\section*{Where does rigidity enter the asymmetric-top matrix, and how much does it matter for H$_2$CO at $J=3$?}

\textbf{Question.} In the symmetric-top basis $|K\rangle$ at fixed $J$, I use the matrix
\begin{align}
\langle K|H_0|K\rangle&=\tfrac12(B_x+B_y)\,[J(J+1)-K^2]+B_zK^2, \label{diag}\\
\langle K\pm2|H_0|K\rangle&=\tfrac14(B_x-B_y)\,f_\pm(K), \label{off}
\end{align}
where
\begin{equation*}
f_\pm(K)=\sqrt{[J(J+1)-K(K\pm1)]\,[J(J+1)-(K\pm1)(K\pm2)]}.
\end{equation*}
The six axis assignments I$^r$ to III$^l$ give the same eigenvalues, and $r$ and $l$ differ in the sign of \eqref{off}. At which step is the molecule taken to be rigid? What term appears if it can stretch and bend, and how far does that move the $J=3$ levels of H$_2$CO in I$^r$? Are the six assignments still equivalent?

\bigskip
\textbf{Answer.} Rigidity enters when the inertia tensor is treated as a constant. Letting it respond to the rotation adds a term quartic in the angular momentum, which lowers the levels and preserves the equivalence of the assignments.

\subsection*{Where the assumption enters}

Let $J_x,J_y,J_z$ be the molecule-fixed components of the angular momentum in units of $\hbar$, with $[J_x,J_y]=-iJ_z$. Choose phases so that $P=J_x-iJ_y$ raises $K$ with the positive element $\sqrt{J(J+1)-K(K+1)}$. The principal axes are ordered by $I_a\le I_b\le I_c$. The assignments I$^r$, II$^r$, III$^r$ are $(x,y,z)=(b,c,a)$, $(c,a,b)$, $(a,b,c)$, and $l$ exchanges $x$ and $y$.

The rotational energy is
\begin{equation}
H_{\rm rot}=\frac{\hbar^2}{2}\sum_{\alpha\beta}(I^{-1})_{\alpha\beta}J_\alpha J_\beta. \label{rot}
\end{equation}
If the nuclei keep their relative positions, $I$ is constant and diagonal in the principal axes. With the energies $B_\alpha=\hbar^2/2I_\alpha$,
\begin{equation*}
H_0=\tfrac12(B_x+B_y)(\mathbf J^2-J_z^2)+B_zJ_z^2+\tfrac14(B_x-B_y)(P^2+P^{\dagger2}),
\end{equation*}
whose elements are \eqref{diag} and \eqref{off}.

\subsection*{Dropping it}

Allow small internal displacements $q_n$, under three premises:
\begin{enumerate}
\item The potential is $\frac12\sum_n k_nq_n^2$, and the molecule is in its vibrational ground state.
\item The axes obey the Eckart conditions $\sum_i m_i\,\delta\mathbf r_i=0$ and $\sum_i m_i\,\mathbf r_i\times\delta\mathbf r_i=0$, where $\mathbf r_i$ are the equilibrium positions. The vibrational angular momentum is left out, and $I^{-1}$ is kept to first order in $q_n$.
\item Rotational energy differences are small compared with the vibrational quanta and are dropped from energy denominators.
\end{enumerate}
Since $\delta(I^{-1})=-I^{-1}\,\delta I\,I^{-1}$, equation \eqref{rot} becomes
\begin{equation}
H_{\rm rot}=H_0-\sum_n q_nF_n,\qquad
F_n=\frac{\hbar^2}{2}\sum_{\alpha\beta}\frac{I'_{\alpha\beta}}{I_\alpha I_\beta}J_\alpha J_\beta, \label{force}
\end{equation}
with $I'=\partial I/\partial q_n$ at equilibrium. The operator $F_n$ is the centrifugal force on $q_n$.

The coupling has zero mean in the vibrational ground state. In second order, a mass-weighted normal coordinate $Q$ of angular frequency $\omega$, subject to the force $F_Q$, contributes
\begin{equation*}
-\frac{|\langle1|Q|0\rangle|^2}{\hbar\omega}F_Q^2=-\frac{F_Q^2}{2\omega^2},
\end{equation*}
because $|\langle1|Q|0\rangle|^2=\hbar/2\omega$. The sum over modes is a quadratic form in the forces, built with the inverse force-constant matrix. That matrix is diagonal in the $q_n$, so
\begin{equation}
H'=-\sum_n\frac{F_n^2}{2k_n}. \label{corr}
\end{equation}
This is the quartic centrifugal distortion. Each $F_n$ is Hermitian, so $H'$ is negative semidefinite and, by the min--max theorem, raises no level.

\subsection*{The forces in a model of H$_2$CO}

Take a planar molecule with assumed bond lengths $R=1.2$~\AA\ (CO) and $r=1.1$~\AA\ (CH) and assumed OCH angles $\beta=122^\circ$. The assumed force constants are $k_R=1300$~N/m for the CO stretch, $k_r=500$~N/m for each CH stretch and $k_b=100$~N/m for each bending coordinate $r\,\delta\beta$. The masses of H, C and O are 1.008, 12 and 15.995 amu. All numbers below belong to this model.

In I$^r$, $z$ points from C to O, $x$ lies in the plane and $y$ is normal to it. With the origin at the centre of mass, the hydrogens sit at $z=z_{\rm C}+r\cos\beta$, $x=\pm r\sin\beta$, and
\begin{equation*}
I_z=\sum_i m_ix_i^2,\qquad I_x=\sum_i m_iz_i^2,\qquad I_y=I_x+I_z.
\end{equation*}
This gives $B_z/h=288.07$~GHz, $B_x/h=39.18$~GHz and $B_y/h=34.49$~GHz.

Each of the five in-plane coordinates is changed by moving one atom through $(\delta z,\delta x)=q\,(u,v)$:
\begin{center}
\begin{tabular}{lccc}
coordinate & atom & $(u,v)$ & force constant\\ \hline
$\delta R$ & O & $(1,0)$ & $k_R$\\
$\delta r_{1,2}$ & H & $(\cos\beta,\pm\sin\beta)$ & $k_r$\\
$r\,\delta\beta_{1,2}$ & H & $(-\sin\beta,\pm\cos\beta)$ & $k_b$
\end{tabular}
\end{center}
Let that atom have mass $m$ and position $(z,x)$. The translation that restores the centre of mass leaves $I$ unchanged to first order. The second Eckart condition requires an added rotation $(\delta z_i,\delta x_i)=\theta\,(-x_i,z_i)$ with $\theta=mq\,(xu-zv)/I_y$. The element $I_{xz}=-\sum_i m_ix_iz_i$ then changes by $-mq\,(zv+xu)-\theta\,(I_x-I_z)$, and
\begin{align}
I'_z&=2mxv,\qquad I'_x=2mzu,\qquad I'_y=I'_x+I'_z,\nonumber\\
I'_{xz}&=-\frac{2m\,(I_z\,zv+I_x\,xu)}{I_y}. \label{deriv}
\end{align}
The out-of-plane motion feels no force \eqref{force}: its first-order changes of $I$ are $-\sum_i m_ix_i\,\delta y_i$ and $-\sum_i m_iz_i\,\delta y_i$, and both vanish by the Eckart conditions.

For each coordinate define $g_\alpha=B_\alpha I'_\alpha/I_\alpha$ and $g_{xz}=B_zI'_{xz}/I_x$. Then $F_n=G_n+g_{xz}S$, with
\begin{equation*}
G_n=g_xJ_x^2+g_yJ_y^2+g_zJ_z^2,\qquad S=J_xJ_z+J_zJ_x.
\end{equation*}
By \eqref{deriv}, the two hydrogens have equal $g_\alpha$ and opposite $g_{xz}$. The cross terms in \eqref{corr} therefore cancel:
\begin{equation}
H'=-\sum_{n=1}^{5}\frac{G_n^2+g_{xz,n}^2S^2}{2k_n}. \label{model}
\end{equation}

\subsection*{What happens to the matrix}

The operator \eqref{model} connects states with $\Delta K=0,\pm2,\pm4$. The last kind comes from squaring the term $\frac14(g_x-g_y)(P^2+P^{\dagger2})$ of $G_n$:
\begin{equation*}
\langle K\pm4|H'|K\rangle=-d\,f_\pm(K)f_\pm(K\pm2),\qquad d=\sum_n\frac{(g_x-g_y)_n^2}{32k_n},
\end{equation*}
with $d/h=0.919$~kHz.

Reversing an axis changes neither $H_0$ nor $H'$. Up to such a reversal, a change of assignment is a rotation of the frame, which acts as a unitary transformation at fixed $J$. The six assignments thus still share their eigenvalues. Passing from $r$ to $l$ is a quarter turn about $z$, which multiplies an element by $i^{\Delta K}$. The $\Delta K=\pm2$ elements change sign, while the $\Delta K=\pm4$ elements keep theirs.

\subsection*{The size at $J=3$}

One level follows by hand. Both $H_0$ and $H'$ conserve the parity of $K$ and the symmetry under $|K\rangle\to|-K\rangle$. The state $\psi=(|2\rangle-|-2\rangle)/\sqrt2$, labelled $J_{K_aK_c}=3_{22}$, is alone in its symmetry block. It satisfies $J_\alpha^2\psi=4\psi$ for all three axes and $\|S\psi\|^2=60$, so its rigid energy and its shift are
\begin{align}
E_0(3_{22})&=4(B_x+B_y+B_z), \label{e322}\\
\Delta E(3_{22})&=-\sum_n\frac{8(g_x+g_y+g_z)_n^2+30\,g_{xz,n}^2}{k_n}.\nonumber
\end{align}
The shift corresponds to $-452.8$~MHz. Diagonalising the $7\times7$ matrices of $H_0$ and $H_0+H'$ gives all seven levels:
\begin{center}
\begin{tabular}{crrr}
level & $E_0/h$ (GHz) & $\Delta E/h$ (MHz) & $|\Delta E|/E_0$ (ppm)\\ \hline
$3_{03}$ & $441.679$ & $-16.0$ & $36.3$\\
$3_{13}$ & $679.132$ & $-49.4$ & $72.8$\\
$3_{12}$ & $707.276$ & $-43.2$ & $61.0$\\
$3_{22}$ & $1446.958$ & $-452.8$ & $312.9$\\
$3_{21}$ & $1447.286$ & $-452.9$ & $313.0$\\
$3_{31}$ & $2703.186$ & $-2181.7$ & $807.1$\\
$3_{30}$ & $2703.187$ & $-2181.7$ & $807.1$
\end{tabular}
\end{center}
Every level falls by less than one part in a thousand, and the $K_a=3$ pair falls furthest. To see why, note that $g_z=B_z/r$ for a CH stretch, $g_z=(B_z/r)\cot\beta$ for a bend and $g_z=0$ for the CO stretch. Hence \eqref{model} contains $-DJ_z^4$, with
\begin{equation*}
D=\frac{B_z^2}{r^2}\left(\frac1{k_r}+\frac{\cot^2\beta}{k_b}\right),\qquad D/h=26.8\ \text{MHz}.
\end{equation*}
At $|K|=3$ this term gives $-81D/h=-2173.4$~MHz, which differs from the mean shift of that pair by 0.38\%.

The $3_{30}$ level falls further than $3_{22}$ and $3_{03}$ whether the bend is soft or stiff, as the plot of their lowering against $k_b$ shows for fixed geometry, $k_R=1300$~N/m and $k_r=500$~N/m. At the assumed $k_b=100$~N/m, marked by the vertical line, the bends supply the larger part of $D$. Beyond $k_b=k_r\cot^2\beta=195$~N/m the CH stretches supply more, and the $3_{30}$ curve gradually levels off.

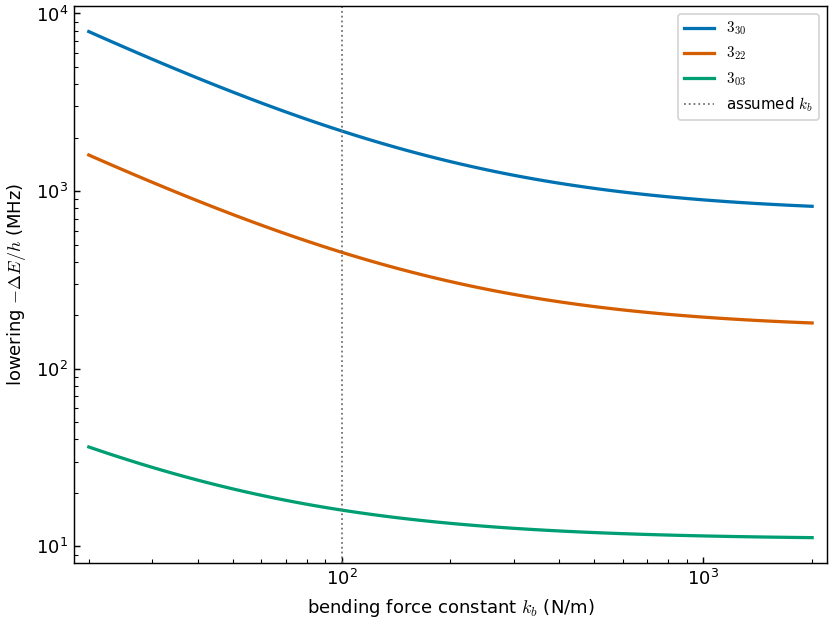

Finally, the correction cannot be absorbed into the three constants. At $J=3$ each $J_\alpha^2$ has trace 28, so the mean of the seven rigid levels is $4(B_x+B_y+B_z)$. By \eqref{e322}, this mean coincides with the $3_{22}$ level for any choice of $B_x$, $B_y$, $B_z$. With $H'$ included, the mean lies $315.4$~MHz below $3_{22}$, so no matrix of the form \eqref{diag}, \eqref{off} reproduces the seven corrected levels.